# Trapping crossover of silver at a regrowth front, from five anneals

**Model.** I take a planar crystallisation front advancing steadily at speed $v$ into amorphous silicon with dilute silver. The silver concentration at the front is $c_a$ on the amorphous side and $c_s$ in the crystal. I assume that an atom in the newest crystal layer, of thickness $a$, jumps back into the amorphous phase at the rate $D/a^2$, which defines the interface diffusivity $D$, and that none jumps the other way. These jumps carry off the silver that the crystal does not keep:

$$v(c_a-c_s)=\frac{D}{a}c_s\quad\Rightarrow\quad \kappa\equiv\frac{c_s}{c_a}=\frac{P}{1+P},\qquad P=\frac{va}{D}.$$

By trapping I mean $\kappa>1/2$, that is, $v>D/a$. I assume $v=v_0e^{-E_v/kT}$ and $D=D_0e^{-E_D/kT}$ at all temperatures considered, with $k$ Boltzmann's constant. With $x=1/kT$,

$$y\equiv\ln\frac{\kappa}{1-\kappa}=\ln P=A-\Delta E\,x,\qquad A=\ln\frac{v_0a}{D_0},\quad \Delta E=E_v-E_D.$$

Setting $y=0$ gives the crossover

$$T^*=\frac{E_v-E_D}{k\ln(v_0a/D_0)}.$$

It exists when $\Delta E$ and $A$ share a sign. Since $dy/dT=\Delta E/kT^2$, trapping lies above $T^*$ if both are positive and below it if both are negative.

**Data.** These readings are made for the exercise, so what I infer describes the model, not real silver in silicon.

| $T$ (K) | $v$ (nm/s) | $\kappa$ |
|---|---|---|
| 800 | 0.030 | 0.0034 |
| 840 | 0.18 | 0.0061 |
| 880 | 1.1 | 0.014 |
| 920 | 4.7 | 0.027 |
| 960 | 20 | 0.041 |

I take the temperatures as error-free and the other errors as independent, with standard deviations $\sigma_v$ = 0.05 in $\ln v$ and $\sigma_y$ = 0.10 in $y$. I want both Arrhenius laws and $T^*$.

**Inversion.** With bars for means over the $N=5$ points and $S=\sum_i(x_i-\bar x)^2$, least squares gives

$$\Delta E=-\frac1S\sum_i(x_i-\bar x)\,y_i,\qquad A=\bar y+\Delta E\,\bar x.$$

Both $\bar y$ and $\Delta E$ are linear in the $y_i$. Their variances are $\sigma_y^2/N$ and $\sigma_y^2/S$, and they are uncorrelated because $\sum_i(x_i-\bar x)=0$. Hence $A$ has variance $\sigma_y^2(1/N+\bar x^2/S)$.

I find $\Delta E$ = 1.09 ± 0.05 eV and $A$ = 10.1 ± 0.7, with $\chi^2$ = 2.8 for three degrees of freedom. Both parameters are positive, so trapping lies on the hot side.

The same fit to $\ln v$ gives $E_v$ = 2.69 ± 0.03 eV and $v_0$ = 2.8 × 10⁶ m/s, uncertain by a factor of 1.4. The two fits are independent, so their variances add: $E_D=E_v-\Delta E$ = 1.61 ± 0.06 eV. For an assumed $a$ = 0.3 nm, $D_0=v_0ae^{-A}$ = 3.6 × 10⁻⁸ m²/s, uncertain by a factor of 2.2.

**Error of the crossover.** The fitted line vanishes at $x^*=\bar x+\bar y/\Delta E$, which involves neither $a$ nor the speed readings. To first order,

$$\delta x^*=\frac{\delta\bar y-(x^*-\bar x)\,\delta(\Delta E)}{\Delta E},\qquad \delta T^*=-kT^{*2}\,\delta x^*,$$

so

$$\sigma_{T^*}=\frac{kT^{*2}\sigma_y}{|\Delta E|}\sqrt{\frac1N+\frac{(x^*-\bar x)^2}{S}}.$$

I obtain **$T^*$ = 1256 ± 27 K**, which is 296 K above my hottest anneal. The second term under the root, the cost of this extrapolation, supplies 96% of the variance.

The plot below shows $y$ against $x=1/kT$ for the five anneals, with the fitted line and the curves one standard deviation of the fit above and below it, for $\sigma_y$ = 0.10. All five points lie well below the trapping threshold $y=0$, which the line reaches only at $x^*$ = 9.24 eV⁻¹. The band is narrowest at the mean of the data, $\bar x$ = 13.24 eV⁻¹, and widens along the extrapolation; its width along $y=0$ sets the error of $T^*$.

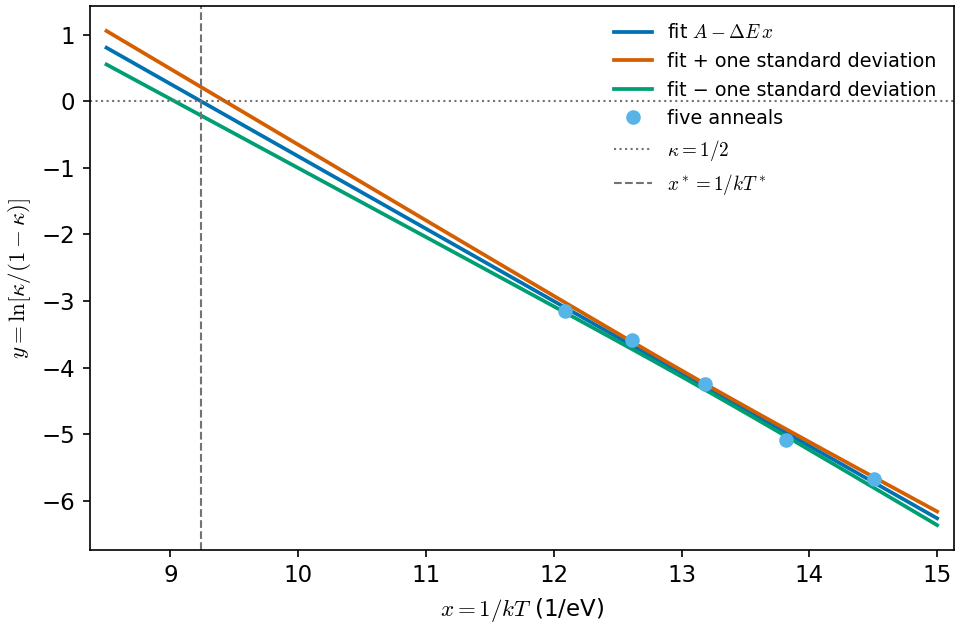

A calibration error that multiplies every $\kappa/(1-\kappa)$ by $f$ leaves $\Delta E$ and the residuals unchanged but shifts $x^*$ by $(\ln f)/\Delta E$. For $f$ = 1.2 it lowers the inferred $T^*$ by 22 K without altering $\chi^2$.